# Group index of a one-resonance Sellmeier material

## Statement

Let a homogeneous, isotropic, non-magnetic and lossless dielectric have the refractive index $n$ given by

$$n^2(\lambda)=1+\frac{B\lambda^2}{\lambda^2-\lambda_1^2},\qquad B>0,\quad \lambda_1>0, \tag{1}$$

where $\lambda$ is the vacuum wavelength and $B$ and $\lambda_1$ do not depend on $\lambda$. In the transparent region $\lambda>\lambda_1$, with $n$ the positive root, the group index is

$$n_g=n+\frac{B\lambda^2\lambda_1^2}{n\,(\lambda^2-\lambda_1^2)^2}, \tag{2}$$

and $n_g>n>1$ throughout this region.

With the abbreviation

$$u=\frac{\lambda^2}{\lambda^2-\lambda_1^2}, \tag{3}$$

which exceeds 1 for $\lambda>\lambda_1$, the same result reads

$$n^2=1+Bu,\qquad n\,n_g=1+Bu^2. \tag{4}$$

Four consequences are proved below.

1. **Dispersion.** The group index falls strictly as the wavelength grows:
$$\frac{dn_g}{d\lambda}=-\frac{B\,u(u-1)(3Bu^2+4u-1)}{\lambda\,n^3}<0. \tag{5}$$
2. **Long-wave limit.** Both indices tend to $n_\infty=\sqrt{1+B}$, and the ratio $(n_g-n_\infty)/(n-n_\infty)$ tends to 3.
3. **Inversion.** The values of $n$ and $n_g$ at one wavelength fix both parameters:
$$B=\frac{(n^2-1)^2}{n\,n_g-1},\qquad \lambda_1^2=\lambda^2\,\frac{n\,(n_g-n)}{n\,n_g-1}. \tag{6}$$
4. **Energy transport.** If the resonance is that of an undamped oscillator, the energy of a plane wave travels at $c/n_g$.

## Conventions

A plane wave along $z$ has the phase factor $e^{i(kz-\omega t)}$, with angular frequency $\omega>0$ and wavenumber $k=n\omega/c$. The vacuum wavelength is $\lambda=2\pi c/\omega$; the wavelength inside the medium is $\lambda/n$. The group index is defined by

$$n_g=c\,\frac{dk}{d\omega}, \tag{7}$$

so that the group velocity is $v_g=d\omega/dk=c/n_g$. A prime on $k$ or on a spectral amplitude denotes the derivative with respect to $\omega$.

## Proof of the group-index formula

### Step 1: what the definition measures

Consider a pulse whose spectrum lies in a closed frequency band inside the transparent region. Its complex field is

$$E(z,t)=\int A(\omega)\,e^{i[k(\omega)z-\omega t]}\,d\omega ,$$

where $A$ is continuously differentiable and vanishes at the edges of the band. Because $t\,e^{-i\omega t}=i\,\partial_\omega e^{-i\omega t}$, integration by parts gives

$$t\,E(z,t)=-i\int e^{-i\omega t}\,\frac{\partial}{\partial\omega}\!\left[A\,e^{ikz}\right]d\omega
=\int e^{i(kz-\omega t)}\left[-iA'+zk'A\right]d\omega .$$

The boundary terms vanish with $A$. Parseval's theorem applies to the square-integrable functions $E$ and $tE$, and yields

$$\int|E|^2dt=2\pi\int|A|^2d\omega,$$

$$\int t\,|E|^2dt=2\pi\int A^*(-iA')\,d\omega+2\pi z\int k'|A|^2d\omega .$$

Divide the second line by the first. The first term on the right does not depend on $z$; it is the mean arrival time at $z=0$. The mean arrival time at $z$ is therefore

$$\langle t\rangle_z=\langle t\rangle_0+\frac{z}{c}\,\langle n_g\rangle, \tag{8}$$

where $\langle n_g\rangle$ is the average of $c\,k'$ over the band with weight $|A|^2$. When the band shrinks to a single frequency, continuity of $k'$ makes this average tend to the value of $n_g$ there. The group index thus sets the delay of a narrow-band pulse.

### Step 2: from frequency to vacuum wavelength

Insert $k=n\omega/c$ in definition (7):

$$n_g=\frac{d(\omega n)}{d\omega}=n+\omega\,\frac{dn}{d\omega}.$$

From $\lambda=2\pi c/\omega$ follows $d\lambda/d\omega=-\lambda/\omega$. The chain rule then gives $\omega\,dn/d\omega=-\lambda\,dn/d\lambda$, and

$$n_g=n-\lambda\,\frac{dn}{d\lambda}. \tag{9}$$

### Step 3: the slope of the index

Differentiate both sides of (1) with respect to $\lambda$. The quotient rule gives on the right

$$2n\frac{dn}{d\lambda}
=B\,\frac{2\lambda(\lambda^2-\lambda_1^2)-\lambda^2\cdot2\lambda}{(\lambda^2-\lambda_1^2)^2}
=-\frac{2B\lambda\lambda_1^2}{(\lambda^2-\lambda_1^2)^2}.$$

For $\lambda>\lambda_1$ the fraction in (1) is positive, so $n>1$ and division by $2n$ is allowed:

$$\frac{dn}{d\lambda}=-\frac{B\lambda\lambda_1^2}{n\,(\lambda^2-\lambda_1^2)^2}. \tag{10}$$

### Step 4: result and inequality

Substituting (10) in (9) turns the minus sign into a plus and adds one factor $\lambda$. This is formula (2).

In its second term $B$, $\lambda^2$, $\lambda_1^2$, $n$ and the squared difference are all positive. Hence $n_g>n$ at every $\lambda>\lambda_1$. Together with $n>1$ this gives

$$v_g=\frac{c}{n_g}<\frac{c}{n}<c .$$

The group velocity is smaller than the phase velocity, and both are smaller than $c$.

### Step 5: the compact form

From (3),

$$u-1=\frac{\lambda_1^2}{\lambda^2-\lambda_1^2},\qquad
u(u-1)=\frac{\lambda^2\lambda_1^2}{(\lambda^2-\lambda_1^2)^2}.$$

Formula (2) therefore becomes

$$n_g-n=\frac{B\,u(u-1)}{n}. \tag{11}$$

Multiply by $n$ and use $n^2=1+Bu$:

$$n\,n_g=1+Bu+Bu^2-Bu=1+Bu^2 ,$$

which is the second relation in (4).

### The short-wave window

Equation (1) also gives a positive $n^2$ at short wavelengths. For $\lambda<\lambda_1$ it can be written

$$n^2=\frac{\lambda_1^2-(1+B)\lambda^2}{\lambda_1^2-\lambda^2},$$

which is positive if $\lambda<\lambda_1/\sqrt{1+B}$ and negative between that wavelength and $\lambda_1$. Steps 2 to 5 used $n\neq0$ and $\lambda\neq\lambda_1$ for the algebra, so (2) and (4) hold in this window as well. There the numerator is smaller than the denominator, so $0<n<1$ and the phase velocity exceeds $c$. But $n\,n_g=1+Bu^2>1$, and division by $n<1$ leaves $n_g>1$. The group velocity stays below $c$ in both windows. The rest of the text refers to $\lambda>\lambda_1$.

## Proof of the consequences

### Dispersion of the group index

Equation (4) expresses the group index through $u$ alone:

$$n_g=(1+Bu^2)(1+Bu)^{-1/2}.$$

Its derivative is

$$\frac{dn_g}{du}=\frac{2Bu}{n}-\frac{B(1+Bu^2)}{2n^3}
=\frac{B\left[4u(1+Bu)-1-Bu^2\right]}{2n^3}
=\frac{B(3Bu^2+4u-1)}{2n^3}.$$

From (3),

$$\frac{du}{d\lambda}=-\frac{2\lambda\lambda_1^2}{(\lambda^2-\lambda_1^2)^2}=-\frac{2u(u-1)}{\lambda}.$$

The product of the two derivatives is (5). Since $u>1$, the factors $u-1$ and $3Bu^2+4u-1$ are positive, and the sign is negative.

The delay per unit length is $n_g/c$. Its change with wavelength is the dispersion parameter

$$D=\frac1c\,\frac{dn_g}{d\lambda}, \tag{12}$$

which is thus negative at every $\lambda>\lambda_1$: of two narrow-band pulses, the one with the longer wavelength arrives first. A zero of the material dispersion in the transparent region $\lambda>\lambda_1$ cannot come from a single resonance of the form (1).

### Long-wave limit

As $\lambda\to\infty$, $u\to1$, and (4) gives $n\to\sqrt{1+B}=n_\infty$ and $n_g\to(1+B)/n_\infty=n_\infty$. To compare the two approaches, subtract $n_\infty^2=1+B$ from $n^2=1+Bu$:

$$n-n_\infty=\frac{B(u-1)}{n+n_\infty}.$$

Divide (11) by this expression:

$$\frac{n_g-n}{n-n_\infty}=u\left(1+\frac{n_\infty}{n}\right)\to2 .$$

Adding 1 on both sides gives

$$\frac{n_g-n_\infty}{n-n_\infty}\to3 .$$

At the other end, as $\lambda$ approaches $\lambda_1$ from above, $u\to\infty$. Then $n$ grows as $\sqrt{B}\,u^{1/2}$ and $n_g$ as $\sqrt{B}\,u^{3/2}$, by (4). The group velocity tends to zero faster than the phase velocity.

Towards short wavelengths the group index climbs much more steeply than the refractive index. Both are plotted against the vacuum wavelength for an assumed strength $B=$ 2.9 and an assumed resonance wavelength $\lambda_1=$ 140 nm. Towards long wavelengths the two curves approach the marked value $n_\infty$ from above, with $n_g$ always the higher one.

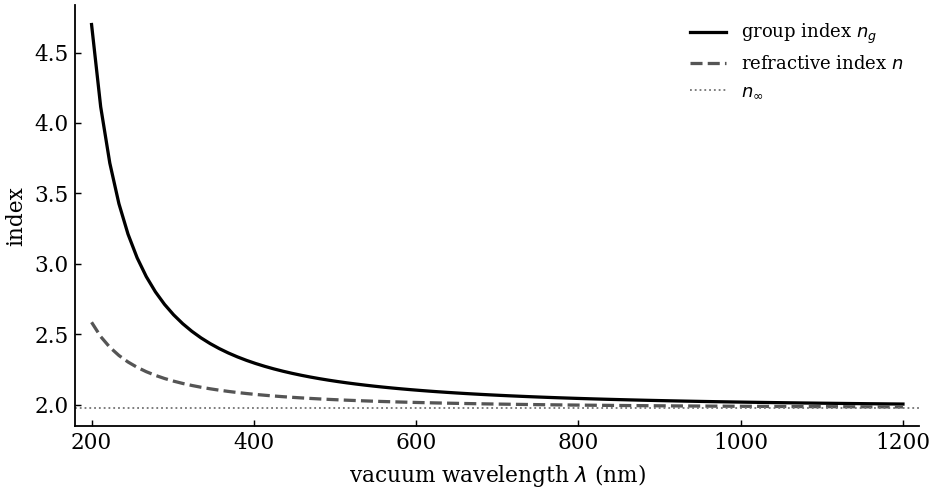

### Inversion

Equations (4) read $n^2-1=Bu$ and $n\,n_g-1=Bu^2$. The square of the first divided by the second is $B$. The second divided by the first is $u$, so that

$$\frac{\lambda_1^2}{\lambda^2}=1-\frac1u
=1-\frac{n^2-1}{n\,n_g-1}
=\frac{n\,(n_g-n)}{n\,n_g-1}.$$

These are the two formulas in (6).

### Energy transport

Let the polarization $P$ of the medium obey the equation of an undamped oscillator with resonance frequency $\omega_1=2\pi c/\lambda_1$,

$$\ddot P+\omega_1^2P=\varepsilon_0B\omega_1^2E .$$

A field at frequency $\omega$ drives the polarization $P=\varepsilon_0\chi E$ with

$$\chi=\frac{B\omega_1^2}{\omega_1^2-\omega^2}=Bu ,$$

because $\omega_1/\omega=\lambda/\lambda_1$. The index is $n^2=1+\chi$, in agreement with (1). The power that the field delivers to the oscillators per unit volume is

$$E\dot P=\frac{(\ddot P+\omega_1^2P)\dot P}{\varepsilon_0B\omega_1^2}
=\frac{d}{dt}\,\frac{\dot P^2+\omega_1^2P^2}{2\varepsilon_0B\omega_1^2},$$

so the last fraction is the energy density stored in them.

Take the real plane wave $E=E_0\cos(kz-\omega t)$, whose magnetic flux density has the amplitude $nE_0/c$. Averaged over a period, the energy densities are:

| Part | Time average in units of $\varepsilon_0E_0^2/4$ |
|---|---|
| electric field | $1$ |
| magnetic field | $n^2$ |
| oscillators | $B\omega_1^2(\omega_1^2+\omega^2)/(\omega_1^2-\omega^2)^2$ |

With $\omega^2/\omega_1^2=1-1/u$, the oscillator entry becomes

$$Bu^2\left(2-\frac1u\right)=2Bu^2-Bu .$$

The sum of the three entries is $1+(1+Bu)+2Bu^2-Bu=2(1+Bu^2)=2n\,n_g$. The mean energy density $W$ and the mean energy flux $S$ are therefore

$$W=\tfrac12\,\varepsilon_0\,n\,n_g\,E_0^2,\qquad S=\tfrac12\,\varepsilon_0\,c\,n\,E_0^2 ,$$

and their ratio is $S/W=c/n_g$. By (4), the energy velocity thus equals the group velocity.

## Resonances of a closed path

Let a plane wave run around a closed path of length $\ell$ inside the material, and let all phase shifts other than the propagation phase be independent of frequency. Neighbouring resonances $\omega_a<\omega_b$ below $\omega_1$ then differ by $2\pi$ in the propagation phase $n\omega\ell/c$. Since $d(\omega n)/d\omega=n_g$,

$$\int_{\omega_a}^{\omega_b}n_g\,d\omega=\frac{2\pi c}{\ell},\qquad
\omega_b-\omega_a=\frac{2\pi c}{\ell\,\bar n_g},$$

where $\bar n_g$ is the mean group index over the interval. By (5), $n_g$ rises with frequency, so $\bar n_g>n_g(\omega_a)>n(\omega_a)$. The spacing is smaller than the value $2\pi c/[\ell\,n(\omega_a)]$ that the refractive index would give, and it shrinks from each pair of resonances to the next higher one.

## Numerical illustration: a model nitride dielectric at 780 nm

The model system is a homogeneous dielectric of the silicon-nitride kind, described by (1) with the assumed strength $B=$ 2.9 and the assumed resonance wavelength $\lambda_1=$ 140 nm. A narrow-band pulse at the vacuum wavelength 780 nm crosses a path of 1 cm as a plane wave. The results below belong to this model.

1. Equation (3) gives $u=$ 1.0333.
2. The refractive index is $n=\sqrt{1+Bu}=$ 1.9991.
3. The second term of (2) is $n_g-n=$ 0.0499.
4. The group index is $n_g=$ 2.0490, which exceeds $n$ by 2.50 percent.
5. By (8), the pulse needs 68.35 ps for the path. With $n$ in place of $n_g$ the computed time would be 66.68 ps, too short by 1.66 ps.
6. Equations (5) and (12) give the dispersion parameter $D=$ −6.63 fs/(nm cm).